Statistical error of a trap energy obtained from a finite noise trace

STATEMENT

A single two-state trap in a small transistor switches between empty and occupied by one electron. The mean empty time before a capture is τc, and the mean occupied time before an emission is τe. The energy of the trap is found from the fraction of a record of duration D during which the trap is occupied. For a long record its standard error is

s_E = kT √[2(τc + τe)/D] = kT √(2/n), with n = D/(τc + τe).

Here T is the absolute temperature and n is the record length counted in mean capture-emission cycles. At fixed n the error is the same for every ratio τc/τe. At 77 K and n = 50 it is 1.327 meV.

CONVENTIONS

The state variable x(t) is 1 when the trap is occupied and 0 when it is empty. Empty and occupied times are independent of one another and exponentially distributed, so the capture rate of an empty trap is 1/τc and the emission rate of an occupied trap is 1/τe. Both means are constant during the record.

The trap energy relative to the Fermi level is E = E_t − E_F. The trap exchanges electrons with a reservoir in thermal equilibrium, and the degeneracy factor is taken as 1. The equilibrium occupancy is then

f = 1/[1 + exp(E/kT)], or E = kT ln[(1 − f)/f].

A known degeneracy factor g in front of the exponential would shift E by the constant −kT ln g and leave its statistical error unchanged.

In the steady state captures balance emissions, (1 − f)/τc = f/τe, which gives

f = τe/(τc + τe), 1 − f = τc/(τc + τe), E = kT ln(τc/τe).

The rate of captures is (1 − f)/τc = 1/(τc + τe). The number n is therefore the mean number of captures in a stationary record of duration D.

Let A be the total occupied time in the record and C = D − A the total empty time. The measured occupancy is F = A/D, and the energy estimate is

Ê = kT ln[(1 − F)/F] = kT ln(C/A).

For a record of fixed duration, the standard error s_E means the standard deviation of Ê after the logarithm has been replaced by its tangent at the true occupancy. This definition is needed because a stationary record contains no transition with probability (1 − f) exp(−D/τc) + f exp(−D/τe). That probability is positive, and in such a record F is 0 or 1 and Ê is infinite. The statement gives the leading term of s_E for large n at fixed f.

FIRST DERIVATION: CORRELATION FUNCTION OF THE OCCUPANCY

This route finds the variance of F from the memory of the signal and then converts it to energy.

Step 1. Let p(t) be the probability that the trap is occupied at time t if it was occupied at time 0. Capture and emission give

dp/dt = (1 − p)/τc − p/τe = −(p − f)/τr, with 1/τr = 1/τc + 1/τe.

With p(0) = 1 the solution is

p(t) = f + (1 − f) exp(−t/τr).

Step 2. Let the record be stationary, so that the trap is occupied at any chosen time with probability f. The product x(0)x(t) is 1 if the trap is occupied at both times and 0 otherwise. Its mean is f p(t), and the covariance at separation t ≥ 0 is

f p(t) − f² = f(1 − f) exp(−t/τr).

Step 3. The variance of the time average F is the double integral of this covariance over both times, divided by D². Pairs of times with separation u contribute with weight 2(D − u), so

Var F = (2/D²) f(1 − f) ∫₀ᴰ (D − u) exp(−u/τr) du
= 2f(1 − f)(τr/D) B,

B = 1 − (τr/D)[1 − exp(−D/τr)].

Step 4. The relaxation time can be written as

τr = τcτe/(τc + τe) = f(1 − f)(τc + τe),

and so τr/D = f(1 − f)/n. Insertion gives

Var F = 2f²(1 − f)² B/n.

Since f(1 − f) ≤ 1/4, the factor B lies between 1 − 1/(4n) and 1. It tends to 1 for large n.

Step 5. The slope of the energy against occupancy is

dE/df = −kT/[f(1 − f)].

Multiplying Var F by the square of this slope cancels the factor f²(1 − f)²:

s_E² = (kT)² Var F/[f(1 − f)]² = 2(kT)² B/n.

With B → 1 this is s_E = kT √(2/n) = kT √[2(τc + τe)/D].

The cancellation explains why the ratio τc/τe drops out at fixed n. A trap far from the Fermi level has a smaller occupancy variance, but its energy responds more steeply to occupancy by the compensating factor.

SECOND DERIVATION: SUM OVER CAPTURE-EMISSION CYCLES

This route works with the durations of the individual states. It uses neither the correlation function nor the variance of F.

Step 1. The means of C and A expected from n cycles are nτc and nτe, and these add up to D. Write the measured times as C = nτc + δ and A = nτe − δ. The opposite signs follow from C + A = D. To first order in δ,

ln(C/A) − ln(τc/τe) = δ/(nτc) + δ/(nτe) = W/n,

where

W = C/τc − A/τe.

The second equality holds because the two terms n in C/τc and A/τe cancel. The energy error is thus s_E = kT √(Var W)/n.

Step 2. Let the record begin immediately after an emission. Cycle i then consists of an empty time cᵢ followed by an occupied time eᵢ. A complete cycle contributes to W the amount

wᵢ = cᵢ/τc − eᵢ/τe.

Each of the two scaled times is exponentially distributed with mean 1 and variance 1. They are independent, so wᵢ has mean 0 and variance 1 + 1 = 2.

Step 3. The number of cycles in a record of fixed duration is random and depends on their lengths. Let K be the index of the first cycle that ends after D. Whether K ≤ k is decided by the first k cycles, so K is a stopping index. Its mean ⟨K⟩ is finite because the transition rate never exceeds 1/τc + 1/τe.

Wald's first identity says that the mean total length of the first K cycles is (τc + τe)⟨K⟩. This length is D plus the time still needed to finish cycle K. If the trap is empty at D, the mean remaining time is τc + τe; if it is occupied, the mean remaining time is τe. Hence

n ≤ ⟨K⟩ ≤ n + 1.

Step 4. Let S = w₁ + … + w_K. Wald's second identity applies to independent, identically distributed terms with zero mean and finite variance, summed up to a stopping index with finite mean. It gives

⟨S⟩ = 0, ⟨S²⟩ = 2⟨K⟩.

Step 5. The sum S includes the part R of cycle K that lies after D, so W = S − R. The exponential distribution has no memory. If the trap is empty at D, R is a fresh value of c/τc − e/τe, with mean 0 and mean square 2. If it is occupied, R is a fresh value of −e/τe, with mean −1 and mean square 2. In both cases ⟨R²⟩ = 2. The triangle inequality for root-mean-square values then gives

|√⟨W²⟩ − √(2⟨K⟩)| ≤ √2.

The mean of W is −⟨R⟩, which lies between 0 and 1. Both the difference of the roots and the mean of W stay bounded while 2⟨K⟩ grows as 2n. Consequently

Var W / n → 2 for n → ∞.

Step 6. The leading variance of W/n is 2n/n² = 2/n. Multiplication by (kT)² gives

s_E = kT √(2/n) = kT √[2(τc + τe)/D].

The number 2 now has a direct meaning: the empty times and the occupied times each contribute a relative variance 1/n.

RECORD STOPPED AFTER A FIXED NUMBER OF CYCLES

If the record starts after an emission and is stopped at the end of cycle m, both C and A are sums of m independent exponential times. The full logarithm can then be treated without a tangent.

The scaled sum G = C/τc has a gamma distribution of shape m, and ⟨G^q⟩ = Γ(m + q)/Γ(m) for q > −m. The logarithm of this expression generates the cumulants of ln G. Its first two derivatives at q = 0 give

mean of ln G = ψ(m), variance of ln G = ψ′(m) = Σ 1/k², summed from k = m to ∞,

where ψ is the digamma function. The scaled sum A/τe has the same distribution and is independent of G. The means cancel in ln(C/A), while the variances add:

⟨Ê⟩ = kT ln(τc/τe) = E, standard deviation of Ê = kT √[2ψ′(m)].

The sum is bracketed by telescoping series. From 1/k² > 1/k − 1/(k + 1) follows ψ′(m) > 1/m. From 1/k² < 1/(k − 1) − 1/k for k ≥ m + 1 follows ψ′(m) < 1/m + 1/m². The standard deviation therefore lies between kT √(2/m) and kT √(2/m) √(1 + 1/m), and its leading term is again kT √(2/m).

NUMERICAL CASE

Consider a model trap in a small transistor at 77 K, with assumed mean times τc = 30 ms and τe = 10 ms. The record covers n = 50 mean cycles.

Thermal energy: kT = 6.635 meV.
Record duration: D = n(τc + τe) = 2 s.
Occupancy: f = 0.250.
Trap energy: E = kT ln(τc/τe) = 7.29 meV.
Relaxation time: τr = 7.50 ms.
Standard error of the occupancy, with B = 1: 0.0375.
Standard error of the energy, with B = 1: s_E = 1.327 meV.

Keeping the factor B for the stationary record gives 1.325 meV. A record stopped after exactly 50 complete cycles has a standard deviation of 1.334 meV. The assumed mean times determine D, f, E and τr, while the leading energy error depends on T and n alone.

The formula can be solved for the record needed to reach a chosen error s:

n = 2(kT/s)², D = 2(kT/s)² τe [1 + exp(E/kT)].

The second form follows from τc = τe exp(E/kT). For s = 0.5 meV the model trap requires n = 352 and D = 14.1 s. Halving the error requires four times the record duration at the same temperature and mean times.

The leading energy error falls as a straight line on logarithmic axes, while the exact standard deviation for a record stopped after m complete cycles lies visibly above it for a few cycles and merges with it for many. Both are plotted against the number of cycles at T = 77 K, with the exact result joined smoothly between whole values of m. The horizontal line marks s = 0.5 meV, which the leading term reaches at n = 352.

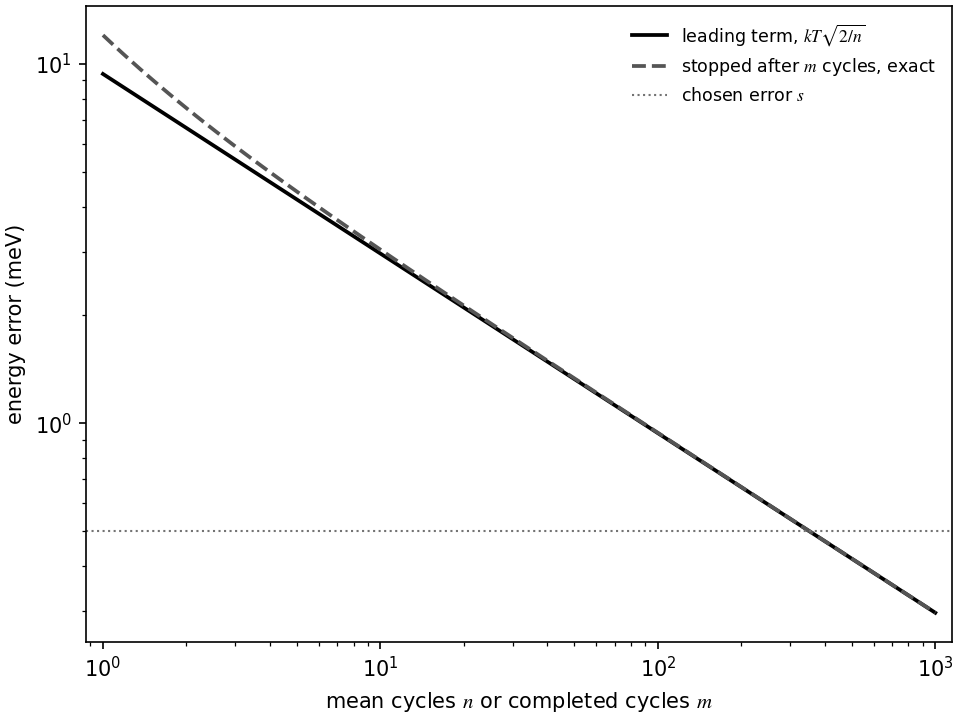

WHAT EACH ROUTE ASSUMES

Both routes assume a single trap with two states, constant capture and emission rates, a known temperature and degeneracy factor, and thermal equilibrium between the trap and its reservoir. Both take every transition as recorded, with no error in assigning the state. Both use the tangent of the logarithm for a record of fixed duration.

The first route further assumes that the record is stationary from its start. The statistical input is the covariance f(1 − f) exp(−t/τr), which follows from the two constant rates. The long-record condition enters through B → 1.

The second route assumes instead that the record starts just after an emission. The statistical input is the independence of the state durations and their exponential distribution, which supplies the variance 2 per cycle and the memoryless remainder at the end. The long-record condition makes the bounded end contribution vanish relative to the sum over cycles.

The calculation for a fixed number of cycles keeps the independent exponential durations and the start after an emission. It replaces the fixed duration by a fixed cycle count and needs no tangent approximation.